# Two energies from a segregation tail

When a crystal grows layer by layer, some foreign atoms swap upward into each new layer instead of staying buried. They leave a dilute tail above the layers meant to hold them. The curves come from a model with parameters close to those used for indium in GaAs. In it, only the top two layers exchange atoms, until the next layer arrives.

A foreign atom swaps upward at rate $p_1=\nu e^{-E_1/k_BT}$ and downward at rate $p_2=\nu e^{-(E_1+E_s)/k_BT}$. In the tail, each layer passes a share $R$ of its foreign atoms upward, so the decay length is $L=-h/\ln R$, with layer thickness $h=2.83$ Å. Given enough time, $R$ reaches $p_1/(p_1+p_2)$.

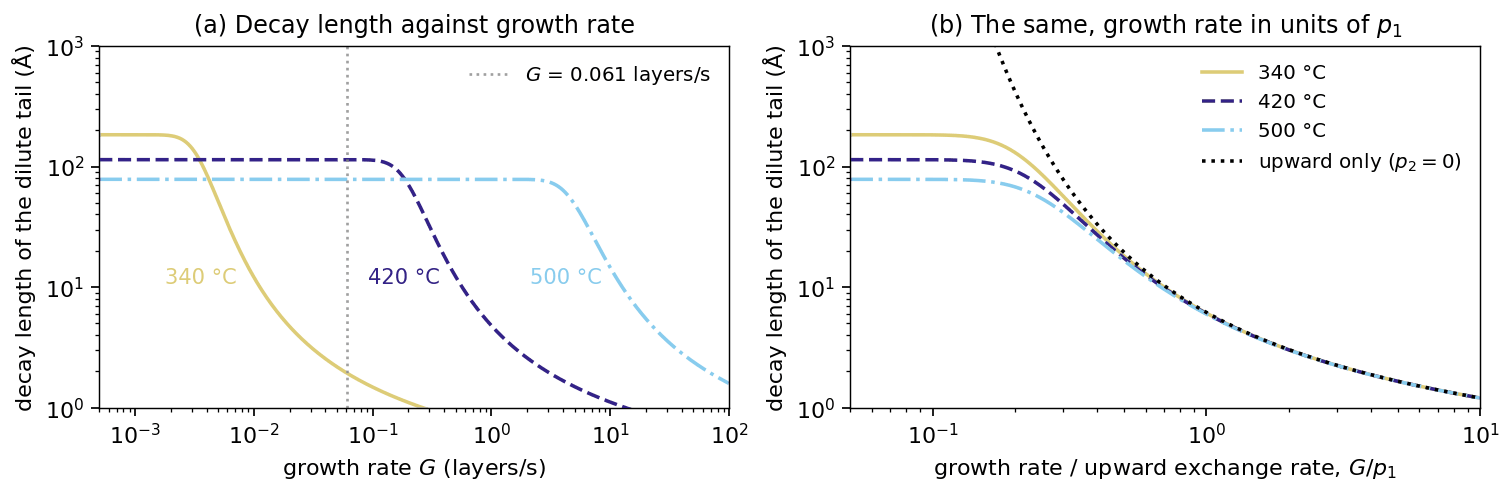

## Exercise

1. A grower stays at the dotted growth rate in (a) and cools from 500 °C to 420 °C, then to 340 °C. What happens to the tail at each step, and why?
2. Find $E_1$ from the curves for 340 °C and 500 °C. Use (b) to justify the height at which you compare them.
3. Find $E_s$.

Use $k_B=8.617\times10^{-5}$ eV/K.

## Solution

**1.** Along the dotted line, $L$ goes from about 80 Å to about 110 Å, then drops to about 2 Å. The first two readings lie on plateaus, where exchange finishes before burial. Cooling there lowers $p_2/p_1$, so more atoms stay on top and the tail lengthens. At 340 °C the line meets the falling part of the curve: swaps are now so slow that most atoms are buried before they can move up.

**2.** In (b), the curves nearly coincide at $L=10$ Å, all near $G/p_1\approx0.7$. At this height, therefore, $G$ is proportional to $p_1$. At 100 Å the comparison would fail: the curves have separated, and the one for 500 °C never gets that high.

In (a), the 10 Å level is reached at $G\approx0.011$ layers/s for 340 °C and $G\approx13$ layers/s for 500 °C. With $T=613$ K and 773 K,

$$E_1=\frac{k_B\ln(13/0.011)}{1/613-1/773}\approx1.8\ \text{eV}.$$

The logarithm is forgiving: a 20% error in the ratio shifts $E_1$ by only about 0.05 eV.

**3.** Use a plateau, where only the ratio $p_2/p_1=e^{-E_s/k_BT}$ matters. At 340 °C, $L\approx180$ Å, so

$$\frac{p_2}{p_1}=\frac1R-1=e^{h/L}-1\approx0.016,$$

$$E_s=-k_BT\ln(0.016)\approx0.22\ \text{eV}.$$

The 500 °C plateau, near 78 Å, gives the same value.

The dotted curve in (b) shows what these rare downward swaps do. Without them there is no plateau, and the tail keeps lengthening as growth slows.

Time and hardware: the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
